\section*{Para-hexaphenyl islands on sputter-roughened mica: reading the rate exponent}

\subsection*{Problem}

I model a para-hexaphenyl film on a sputter-roughened mica sheet that serves as the gate dielectric of a thin-film transistor. Four runs share the substrate temperature and the surface preparation and differ in deposition rate. I stop each run when islands cover the area fraction $\theta=0.2$ and count the island density $N$. The readings are model data:

\begin{center}
\begin{tabular}{ccc}
Run & $f$ ($\mathrm{s^{-1}}$) & $N$ ($\mathrm{\mu m^{-2}}$)\\
\hline
1 & 0.001 & 0.21\\
2 & 0.002 & 0.49\\
3 & 0.004 & 1.20\\
4 & 0.008 & 2.80
\end{tabular}
\end{center}

Here $f$ is the rate in monolayers per second. The molecular flux is $F=\sigma f$, where $\sigma$ is the number of molecules per island area, assumed to be 4 $\mathrm{nm^{-2}}$. Counts just before and after the chosen coverage give the same logarithmic slope in every run,
\begin{equation}
\beta=\frac{d\ln N}{d\ln\theta}=0.3.
\end{equation}

Admolecules attach to island edges with an assumed velocity $k=1\ \mathrm{\mu m\,s^{-1}}$ and diffuse with an assumed coefficient $D=100\ \mathrm{\mu m^2\,s^{-1}}$.

\begin{enumerate}
\item Find the exponent $\alpha$ in $N\propto F^{\alpha}$ and the critical nucleus size $i$.
\item Predict $N$ and the island radius at $f=0.016\ \mathrm{s^{-1}}$, with the same $\theta$ and $\beta$.
\item Find the admolecule density in that run and check the premises of the model.
\end{enumerate}

\subsection*{Solution}

\paragraph{Premises.} I treat the islands as equal circular disks, one molecule high, that neither merge nor dissolve. Nothing desorbs. A molecule that lands on an island joins its edge, so $\sigma\,d\theta/dt=F$. An island of $i+1$ molecules is stable. Smaller clusters are in equilibrium with the admolecules, whose density per free substrate area is $n$.

\paragraph{Admolecule balance.} Each disk has radius $R=\sqrt{\theta/(\pi N)}$. The total edge length per substrate area is therefore
\begin{equation}
P=2\pi RN=2\sqrt{\pi\theta N}.
\end{equation}
The edge barrier limits attachment, so $n$ is taken as uniform, and a length $P$ of edge removes $knP$ molecules per area and time. The free surface receives $F(1-\theta)$. In the quasi-steady state the two are equal:
\begin{equation}
n=\frac{F(1-\theta)}{2k\sqrt{\pi\theta N}}.
\label{eq:n}
\end{equation}

\paragraph{Nucleation.} By Walton's relation for dilute clusters in equilibrium, the density of critical clusters is proportional to $n^i$. Capture of one more admolecule brings another factor $n$. With a coefficient $\kappa$ that is fixed at fixed temperature and surface preparation,
\begin{equation}
\frac{dN}{dt}=(1-\theta)\,\kappa\,n^{i+1}.
\end{equation}
The measured slope gives the same rate in another form:
\begin{equation}
\frac{dN}{dt}=\frac{dN}{d\theta}\,\frac{d\theta}{dt}=\frac{\beta N}{\theta}\,\frac{F}{\sigma}.
\end{equation}
I equate the two, insert Eq.~(\ref{eq:n}) and collect the powers of $N$:
\begin{equation}
N^{(i+3)/2}=\frac{\kappa\sigma\theta(1-\theta)^{i+2}}{\beta\left(2k\sqrt{\pi\theta}\right)^{i+1}}\,F^{i}.
\label{eq:N}
\end{equation}
The units agree: $\kappa$ has units $\mathrm{m^{2i}\,s^{-1}}$, and both sides have units $\mathrm{m^{-(i+3)}}$. At fixed $\theta$ and $\beta$ the fraction is the same in all runs, hence
\begin{equation}
\boxed{\alpha=\frac{2i}{i+3}},\qquad i=\frac{3\alpha}{2-\alpha}.
\end{equation}

The common slope matters here. If $\beta$ varied as $F^{b}$, Eq.~(\ref{eq:N}) would give $\alpha=2(i-b)/(i+3)$ instead. Equal coverage alone does not fix the exponent.

\paragraph{Diffusion-limited comparison.} If diffusion limits capture, I write the loss as $c(\theta)DnN$, with a capture number $c$ that depends on coverage alone. Then $n\propto F/N$ at fixed $\theta$. The same nucleation balance gives $NF\propto(F/N)^{i+1}$, or $N^{i+2}\propto F^i$, so
\begin{equation}
\alpha_{\mathrm{DL}}=\frac{i}{i+2}=1-\frac{2}{i+2}<1.
\end{equation}

\paragraph{1. Exponent and nucleus size.} The rate doubles from run to run. For four points equally spaced in $\ln F$, the least-squares slope reduces to
\begin{equation}
\alpha=\frac{3\ln(N_4/N_1)+\ln(N_3/N_2)}{10\ln 2}=1.25.
\end{equation}
This is above 1, which the diffusion-limited formula cannot give for any positive $i$. The attachment-limited formula gives
\begin{equation}
i=\frac{3\alpha}{2-\alpha}=5.00.
\end{equation}
The nearest integer is $i=5$, for which $\alpha=5/4$. In this model a stable island thus starts with six molecules.

\paragraph{2. The faster run.} I scale from run 4:
\begin{equation}
N=N_4\left(\frac{f}{f_4}\right)^{5/4}=6.66\ \mathrm{\mu m^{-2}}.
\end{equation}
The island radius is
\begin{equation}
R=\sqrt{\frac{\theta}{\pi N}}=0.0978\ \mathrm{\mu m}.
\end{equation}
With the same $i=5$, diffusion-limited scaling has the exponent $5/7$ and would give 4.59 $\mathrm{\mu m^{-2}}$ from the same starting point.

The four readings follow the attachment-limited line closely, while both diffusion-limited lines lie above runs 1 to 3. The plot shows $N$ against $f$ on logarithmic axes at fixed $\theta=0.2$ and $\beta=0.3$, with every line drawn through run 4. The two scalings with $i=5$ have slopes $5/4$ and $5/7$, and the line of slope 1 marks the bound that diffusion-limited capture stays below for any $i$.

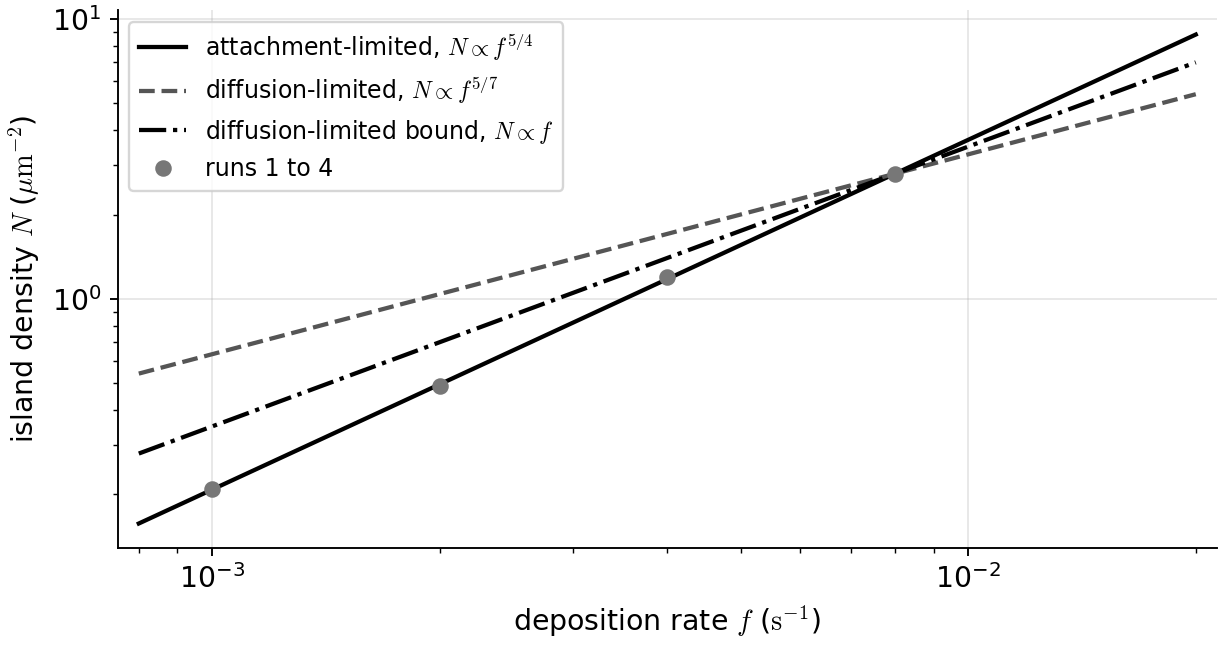

\paragraph{3. Admolecules and premises.} The flux is $F=\sigma f=0.0640\ \mathrm{nm^{-2}\,s^{-1}}$ and the edge length per area is $P=4.09\ \mathrm{\mu m^{-1}}$. Equation~(\ref{eq:n}) gives
\begin{equation}
n=\frac{F(1-\theta)}{kP}=0.0125\ \mathrm{nm^{-2}}.
\end{equation}

\emph{Quasi-steady state.} The balance leaves out the change of the stored amount $m=(1-\theta)n$ per substrate area. From Eq.~(\ref{eq:n}), $m\propto(1-\theta)^2(\theta N)^{-1/2}$ during a run. With $d\theta/dt=F/\sigma$, the omitted term relative to the supply is
\begin{equation}
\frac{|dm/dt|}{F(1-\theta)}=\frac{n}{\sigma\theta}\left[\frac{2\theta}{1-\theta}+\frac{1+\beta}{2}\right]=1.8\,\%.
\end{equation}
New islands take up $i+1$ molecules each. Their share of the supply, $(i+1)\beta N/[\sigma\theta(1-\theta)]$, is smaller still.

\emph{Uniform density.} I place one island at the centre of a circular cell of radius $R_c=R/\sqrt{\theta}$ with no flux through its outer rim. Steady diffusion with supply $F$ gives
\begin{equation}
D\,r\,\frac{dn}{dr}=\frac{F}{2}\left(R_c^2-r^2\right),
\end{equation}
and attachment at the edge requires $D\,dn/dr=kn$ at $r=R$. Dividing by the edge condition and integrating from $R$ to $R_c$ gives the relative rise of $n$ across the cell:
\begin{equation}
\frac{n(R_c)-n(R)}{n(R)}=\frac{kR}{D}\left[\frac{\ln(1/\sqrt{\theta})}{1-\theta}-\frac12\right].
\end{equation}
The rise is proportional to $R$, so it is largest in run 1, which has the fewest islands. There $R=0.551\ \mathrm{\mu m}$ and the rise is 0.28\,\%. With the assumed $k$ and $D$, the edge barrier therefore controls attachment in all five runs.

\paragraph{Result.} The model readings give $i=5$ and $N\propto F^{5/4}$ at fixed coverage and common slope $\beta$. Doubling the rate multiplies the island density by $2^{5/4}=2.38$.